# How a finite reactive layer acts as an interface

An oxidant enters a layer that separates grown oxide from silicon, and it reacts throughout that layer. The problems below replace the layer by a single interface rate constant $k_s$, place it in an oxide-growth law, and evaluate it for a model suboxide layer on Si(100). At each **Predict** line, cover the text below it and commit to an answer.

**Premises and conventions.** The coordinate $z$ runs from the oxide side of the layer, $z=0$, to the silicon, $z=w$. The oxidant concentration $C$ counts molecules per volume. The flux $J=-D_r\,dC/dz$ is positive toward the silicon. The diffusivity $D_r$ and the first-order rate constant $k$ (unit: inverse time) are positive and uniform in the layer, and the silicon is impermeable to the oxidant. The width $w$ is constant, and the drift of the layer into the silicon is left out of the transport equation.

## Problem 1: The concentration profile

The concentration just inside the layer is held at $C(0)=C_s$. Find the steady profile $C(z)$.

### Solution

In a slice of thickness $dz$, the inflow minus the outflow equals the consumption:

$$J(z)-J(z+dz)=kC\,dz .$$

Hence $-dJ/dz=kC$, and inserting the flux law gives

$$D_r\frac{d^2C}{dz^2}=kC .$$

The equation contains one length, $\lambda=\sqrt{D_r/k}$. Measured from the silicon side, its general solution is

$$C=a\cosh\frac{w-z}{\lambda}+b\sinh\frac{w-z}{\lambda}.$$

**Predict:** which coefficient does the impermeable silicon remove?

No flux crosses $z=w$, so $dC/dz=0$ there. The slope of the general solution at $z=w$ is $-b/\lambda$, so $b=0$. The condition at $z=0$ then fixes $a$:

$$C(z)=C_s\,\frac{\cosh[(w-z)/\lambda]}{\cosh\varphi},\qquad \varphi=\frac{w}{\lambda}=w\sqrt{\frac{k}{D_r}} .$$

At the silicon the concentration is $C_s/\cosh\varphi$. The number $\varphi$ compares the width of the layer with the length over which reaction depletes the oxidant.

## Problem 2: From profile to rate constant

Define $k_s$ by $J(0)=k_sC_s$. Find $k_s$, and confirm it by counting the molecules consumed inside the layer.

### Solution

**Predict:** $k_s$ has the unit of a velocity. Which velocity can be formed from $k$ and $D_r$ without using $w$?

It is $\sqrt{kD_r}$, up to a pure number. The slope of the profile at the entrance supplies the remaining factor:

$$J(0)=-D_r\left.\frac{dC}{dz}\right|_{0}=\frac{D_r}{\lambda}\,C_s\tanh\varphi .$$

Since $D_r/\lambda=\sqrt{kD_r}$,

$$\boxed{k_s=\sqrt{kD_r}\;\tanh\!\left(w\sqrt{\frac{k}{D_r}}\right)}$$

The count of consumed molecules gives

$$\int_0^w kC\,dz=k\lambda\,C_s\tanh\varphi=\sqrt{kD_r}\,C_s\tanh\varphi .$$

The two results agree, as they must: in steady state, with no outlet at the silicon, every molecule that enters is consumed.

## Problem 3: Thin and thick layers

Find the limits of $k_s$ for small and large $\varphi$. Show that each limiting formula is an upper bound, and find where each one is within one hundredth of its own value.

### Solution

**Predict:** if the oxidant were spread evenly through the layer at $C_s$, what would $k_s$ be?

The consumption per area would be $kwC_s$, so $k_s$ would be $kw$. To compare this with the full result, write

$$\frac{k_s}{kw}=\frac{\tanh\varphi}{\varphi}=\int_0^1\frac{du}{\cosh^2(\varphi u)} .$$

For $\varphi>0$ the integrand is below 1 except at $u=0$, and at each $u>0$ it falls as $\varphi$ grows. Therefore $k_s<kw$, and the ratio decreases steadily with $\varphi$. The expansion $\tanh\varphi=\varphi-\varphi^3/3+\dots$ gives the approach to the thin limit:

$$k_s= kw\left(1-\frac{kw^2}{3D_r}+\dots\right).$$

For the thick limit, use the identity

$$\frac{k_s}{\sqrt{kD_r}}=\tanh\varphi=1-\frac{2}{e^{2\varphi}+1}.$$

This ratio is below 1 and rises to 1, so $k_s<\sqrt{kD_r}$, with equality approached as $\varphi\to\infty$. In that limit the width drops out: the oxidant is consumed before it reaches the deeper part of the layer.

Setting each ratio equal to $99/100$ gives the two boundaries:

- $k_s\ge \tfrac{99}{100}\,kw$ for $\varphi$ up to 0.174;
- $k_s\ge \tfrac{99}{100}\sqrt{kD_r}$ for $\varphi$ from 2.65 upward.

Between these values neither limiting formula holds that tolerance.

The plot below shows $k_s$ and its two limiting formulas, all divided by $\sqrt{kD_r}$, against $\varphi$ on logarithmic axes. The full result stays below both limits, following $kw$ in a thin layer and levelling off at $\sqrt{kD_r}$ in a thick one. The vertical lines mark the two boundaries, between which the curve bends from one limit to the other.

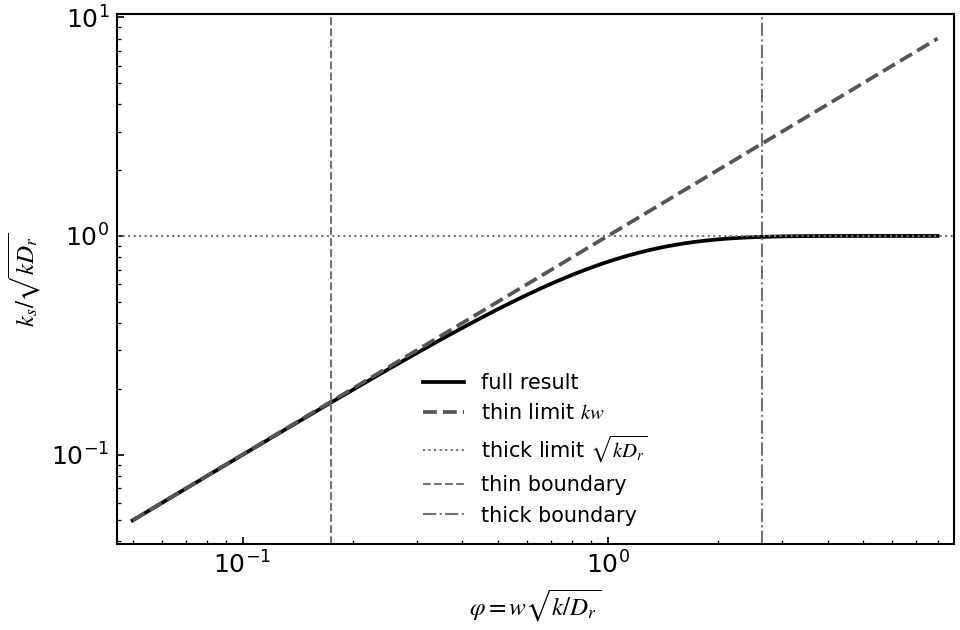

## Problem 4: How fast the layer becomes steady

The layer contains no dissolved oxidant at $t=0$. From then on its entrance is held at $C_s$. Bound the time after which the consumption per area, $K(t)=\int_0^w kC\,dz$, is within one hundredth of its steady value $k_sC_s$.

### Solution

The balance now includes storage:

$$\frac{\partial C}{\partial t}=D_r\frac{\partial^2C}{\partial z^2}-kC .$$

Write $C$ as the steady profile $C_{\rm st}$ minus a deviation. The deviation vanishes at $z=0$ and has zero slope at $z=w$.

**Predict:** which sine waves satisfy both conditions?

They are $\sin(q_nz/w)$ with $q_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$. Inserting one of them into the balance shows that it decays at the rate

$$r_n=k+\frac{D_rq_n^2}{w^2}.$$

The layer starts empty, so the initial deviation is $C_{\rm st}$ itself. Its sine coefficients are

$$b_n=\frac2w\int_0^wC_{\rm st}\sin\frac{q_nz}{w}\,dz=\frac{2C_sq_n}{q_n^2+\varphi^2}.$$

The integral follows from two integrations by parts, with $C_{\rm st}''=\varphi^2C_{\rm st}/w^2$ and the boundary conditions. Each sine integrates to $w/q_n$ over the layer, so

$$K(t)=k_sC_s-kwC_s\sum_{n=0}^{\infty}\frac{2}{q_n^2+\varphi^2}\,e^{-r_nt}.$$

At $t=0$ the layer is empty and $K=0$. This requires

$$\frac{\tanh\varphi}{\varphi}=\sum_{n=0}^{\infty}\frac{2}{q_n^2+\varphi^2},$$

which is a second route to $k_s$. All terms are positive, and $r_0$ is the smallest rate. Replacing every $r_n$ by $r_0$ therefore gives

$$0\le 1-\frac{K(t)}{k_sC_s}\le e^{-r_0t},\qquad r_0=k+\frac{\pi^2D_r}{4w^2}.$$

The shortfall is at most one hundredth once $t\ge t_1=2\ln 10/r_0$.

## Problem 5: The layer beneath a growing oxide

An oxide of thickness $X$, not counting the reactive layer, covers the layer. Its diffusivity is $D_{\rm ox}$, and its outer surface is held at concentration $C^*$. No reaction occurs in this oxide, its oxidant profile is steady at each $X$, and $C$ is continuous where oxide and layer meet. Each volume of new oxide takes up $N$ oxidant molecules per unit volume. Find $X(t)$ for $X(0)=0$, with the reactive layer already present.

### Solution

Without reaction the flux is uniform across the oxide, so the profile there is linear. The same flux enters the layer:

$$J=D_{\rm ox}\frac{C^*-C_s}{X}=k_sC_s .$$

**Predict:** do the transport resistances $X/D_{\rm ox}$ and $1/k_s$ add, or do their inverses add?

The same flux passes through both, so the resistances add. Eliminating $C_s$ gives

$$J=\frac{C^*}{X/D_{\rm ox}+1/k_s}.$$

The reactive layer keeps its width and composition, so its content of bound oxygen is constant. The arriving oxidant therefore accounts for new oxide, and $N\,dX/dt=J$. Integration gives

$$t=\frac{N}{C^*}\left(\frac{X^2}{2D_{\rm ox}}+\frac{X}{k_s}\right),$$

or, in linear-parabolic form,

$$X^2+AX=Bt,\qquad A=\frac{2D_{\rm ox}}{k_s},\qquad B=\frac{2D_{\rm ox}C^*}{N}.$$

The initial growth rate is $B/A=k_sC^*/N$. A reactive layer of constant properties thus keeps the form of the linear-parabolic law and sets its linear coefficient. With the other premises unchanged, a departure from this form requires $k_s$ to vary during growth, through $w$, $k$ or $D_r$.

## Problem 6: The apparent activation energy

Let $k\propto e^{-E_k/k_BT}$ and $D_r\propto e^{-E_D/k_BT}$, with constant prefactors and constant $w$. Find the apparent activation energy $E_s=-d\ln k_s/d(1/k_BT)$.

### Solution

**Predict:** which energy governs a thin layer, and which combination governs a thick one?

The limits $kw$ and $\sqrt{kD_r}$ point to $E_k$ and $(E_k+E_D)/2$. For any width, differentiate $\ln k_s=\tfrac12\ln(kD_r)+\ln\tanh\varphi$ with respect to $\ln k$ at fixed $D_r$. Since $\varphi\propto\sqrt k$,

$$s\equiv\frac{\partial\ln k_s}{\partial\ln k}=\frac12+\frac{\varphi}{2\sinh\varphi\cosh\varphi}=\frac12+\frac{\varphi}{\sinh2\varphi}.$$

The same step for $D_r$ gives $1-s$, because $\varphi\propto1/\sqrt{D_r}$. Therefore

$$E_s=s\,E_k+(1-s)\,E_D .$$

Because $\sinh2\varphi>2\varphi$ for $\varphi>0$, the weight $s$ lies between $1/2$ and $1$. It tends to $1$ for a thin layer and to $1/2$ for a thick one, which confirms both predictions.

## Problem 7: A suboxide layer on Si(100)

A model suboxide layer of width 0.5 nm lies on Si(100) at 900 °C, which is 1173.15 K. The following parameters are assumed, so the results belong to this model.

| Assumed parameter at this temperature | Value |
|---|---|
| Reaction rate constant $k$ | 3000 s⁻¹ |
| Diffusivity in the layer $D_r$ | 1000 nm²/s |
| Diffusivity in the oxide $D_{\rm ox}$ | 2 × 10⁵ nm²/s |
| Oxidant concentration $C^*$ | 5 × 10¹⁶ cm⁻³ |
| Oxidant taken up by new oxide $N$ | 2.2 × 10²² cm⁻³ |
| Activation energy $E_k$ | 2 eV |
| Activation energy $E_D$ | 1.2 eV |

Find:

1. the rate constant $k_s$ and the concentration at the silicon;
2. the time to reach steady consumption;
3. the time to grow 5 nm of oxide;
4. the response of $k_s$ to a temperature rise of 10 K;
5. the response of $k_s$ to a doubled layer width.

### Solution

**Part 1: rate constant.** The depletion length is $\lambda=$ 0.577 nm, so $\varphi=$ 0.866.

**Predict:** is this layer thin, thick or intermediate by the boundaries of Problem 3?

It is intermediate, because $\varphi$ lies between 0.174 and 2.65. The three formulas give:

| Formula | Value (nm/s) |
|---|---|
| Thin limit $kw$ | 1500 |
| Thick limit $\sqrt{kD_r}$ | 1730 |
| Full result $k_s$ | 1210 |

The full result lies below both bounds. Using $kw$ in its place would overstate the rate constant by 23.8 %, and using $\sqrt{kD_r}$ would overstate it by 43.0 %. At the silicon the concentration is $C_s/\cosh\varphi$, or 71.5 % of its value at the entrance.

**Part 2: approach to steady state.** The slowest decay rate is $r_0=$ 1.29 × 10⁴ s⁻¹. The bound of Problem 4 gives $t_1=$ 3.58 × 10⁻⁴ s. The initial growth rate is $k_sC^*/N=$ 0.00275 nm/s, and at that rate the oxide takes 182 s to thicken by one layer width. The layer therefore reaches steady consumption, within one hundredth, before the oxide has grown by $w$.

**Part 3: growth time.** Before inserting $X=$ 5 nm into the law of Problem 5, compare its two terms.

**Predict:** which takes the larger share of the time, diffusion through the oxide or the reactive layer?

The term $X/k_s$ contributes 98.5 % of the total, so the reactive layer takes the larger share. The growth time is 1840 s.

**Part 4: temperature.** The weight is $s=$ 0.816, which gives $E_s=$ 1.85 eV. Recomputing $k$, $D_r$ and then $k_s$ at the higher temperature multiplies $k_s$ by 1.167. Holding $E_s$ at its starting value gives the factor 1.168.

**Part 5: width.** **Predict:** does doubling $w$, with $k$ and $D_r$ unchanged, double $k_s$?

The double-angle formula for the hyperbolic tangent gives

$$\frac{k_s(2w)}{k_s(w)}=\frac{\tanh2\varphi}{\tanh\varphi}=\frac{2}{1+\tanh^2\varphi}.$$

This factor lies between 1 and 2 for every positive $\varphi$, and here it is 1.34. The added half of the layer receives oxidant already depleted by the first half, so it adds less to $k_s$ than the first half supplied alone.